# Which moment drives the force?

In the projector augmented-wave (PAW) method, a smooth compensation charge replaces the nucleus outside its sphere of radius $r_c$. Here the atom is a bare proton, and $\delta\rho$ is the proton minus its spherical compensation charge. All multipole moments of $\delta\rho$ vanish, yet an external potential $v=V_0\cos kx$ exerts an explicit one-center force on it, evaluated from the analytic charge.

Cover the legend of panel (c) and look only at the solid curves. Which radial moment of $\delta\rho$ controls their left-hand part: $\int\delta\rho\,d^3s$, $\int s^2\delta\rho\,d^3s$ or $\int s^4\delta\rho\,d^3s$? And what takes over on the right?

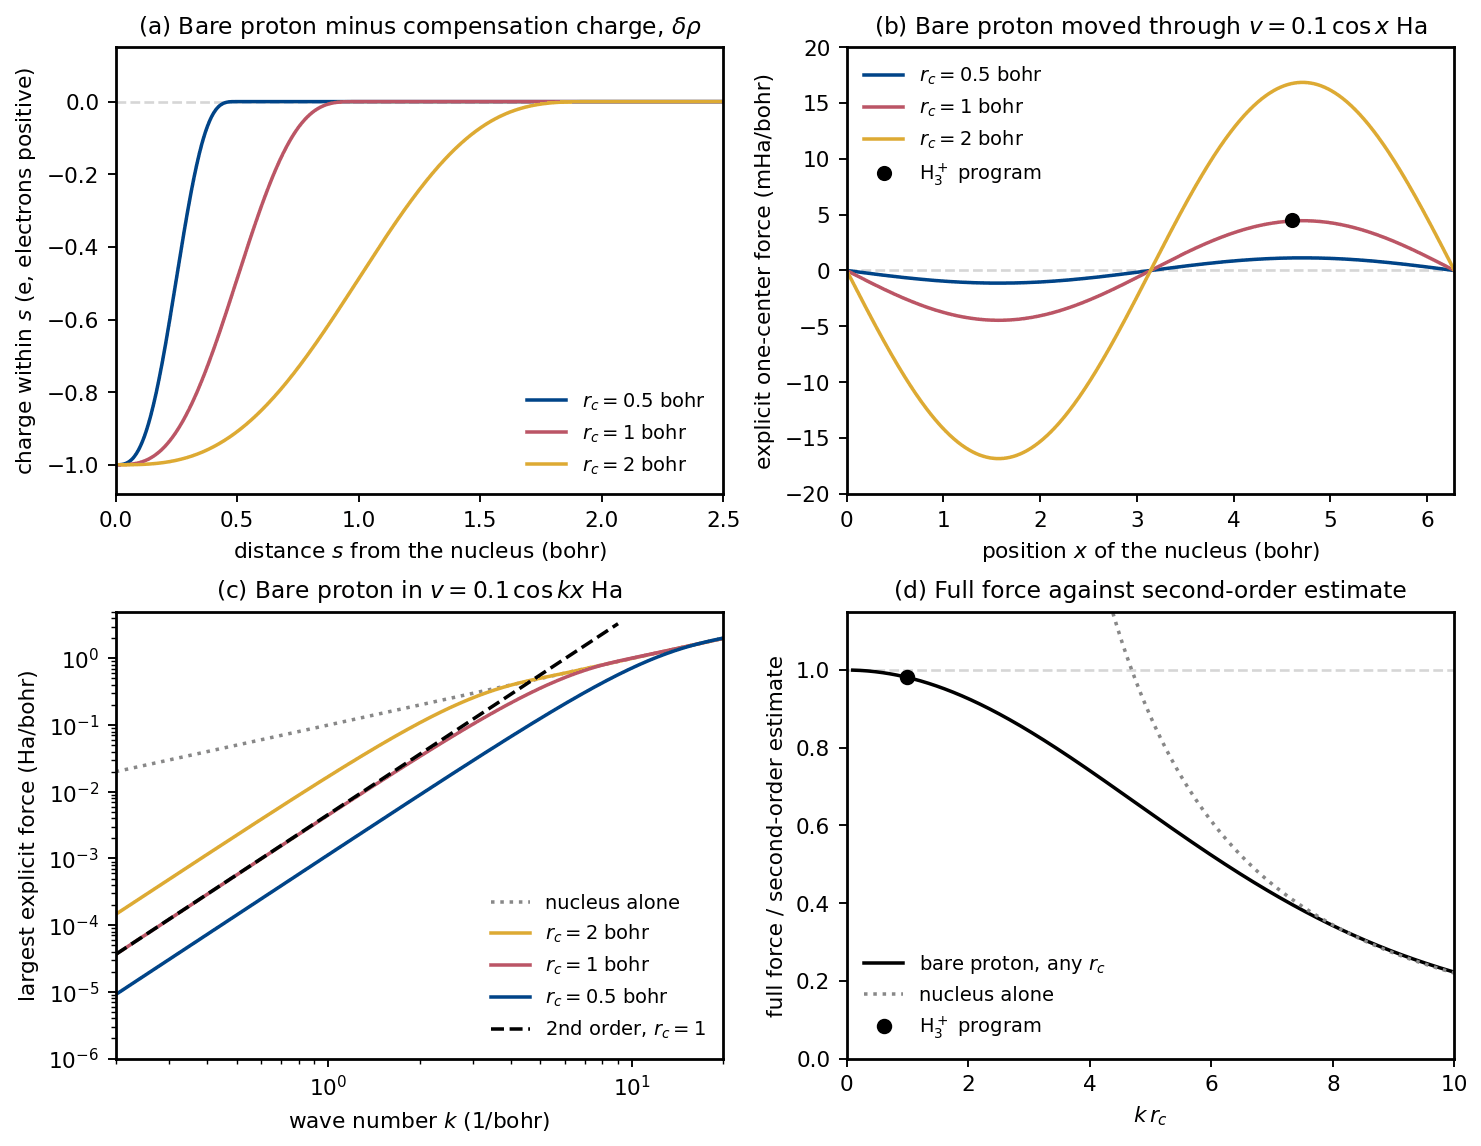

## Line of reasoning

For a spherical charge, expanding the wave about the nucleus turns each moment $\int s^{2n}\delta\rho\,d^3s$ into a force amplitude proportional to $V_0k^{2n+1}r_c^{2n}$. The three candidates therefore have log-log slopes of 1, 3 and 5.

Follow the middle solid curve from $k=0.2$ to $k=2$ and count the decades it climbs. That count selects **the second moment**. It is no multipole moment, so compensation leaves it alone.

The spacing gives an independent check. The outer two solid curves belong to radii that differ by a factor of 4. The second moment requires a vertical gap of $4^2=16$, a little over one decade; the fourth would require $4^4=256$. Compare the gap at the left edge.

On the right the curves join the dotted line, whose slope is 1. This is **the nucleus alone**: the wave now oscillates so rapidly across the compensation charge that its pull nearly averages out. The largest sphere gets there first, because the departure from the cubic law depends only on $kr_c$. Panel (d) shows this collapse.

The total external force on the proton is the dotted line at every $k$. The choice of $r_c$ only divides it between the one-center term and the smooth compensation charge. For long waves the smooth part carries nearly all of it; for short waves the one-center term does.

## Use it on a new sphere

Take $r_c=1.5$ bohr and $k=2$ bohr$^{-1}$, with the same charge shape and $V_0=0.1$ Ha. How large is the greatest explicit force?

Start from the salmon peak in panel (b), about 4.5 mHa/bohr at $k=1$ bohr$^{-1}$ and $r_c=1$ bohr. The cubic law multiplies it by

$$2^3\times1.5^2=18,$$

which gives 81 mHa/bohr. But $kr_c$ has risen from 1 to 3, so the law needs a correction: divide the height of the black curve in panel (d) at 3 by its height at 1, and multiply. The result is about 70 mHa/bohr, roughly a third of the total external amplitude $V_0k=200$ mHa/bohr.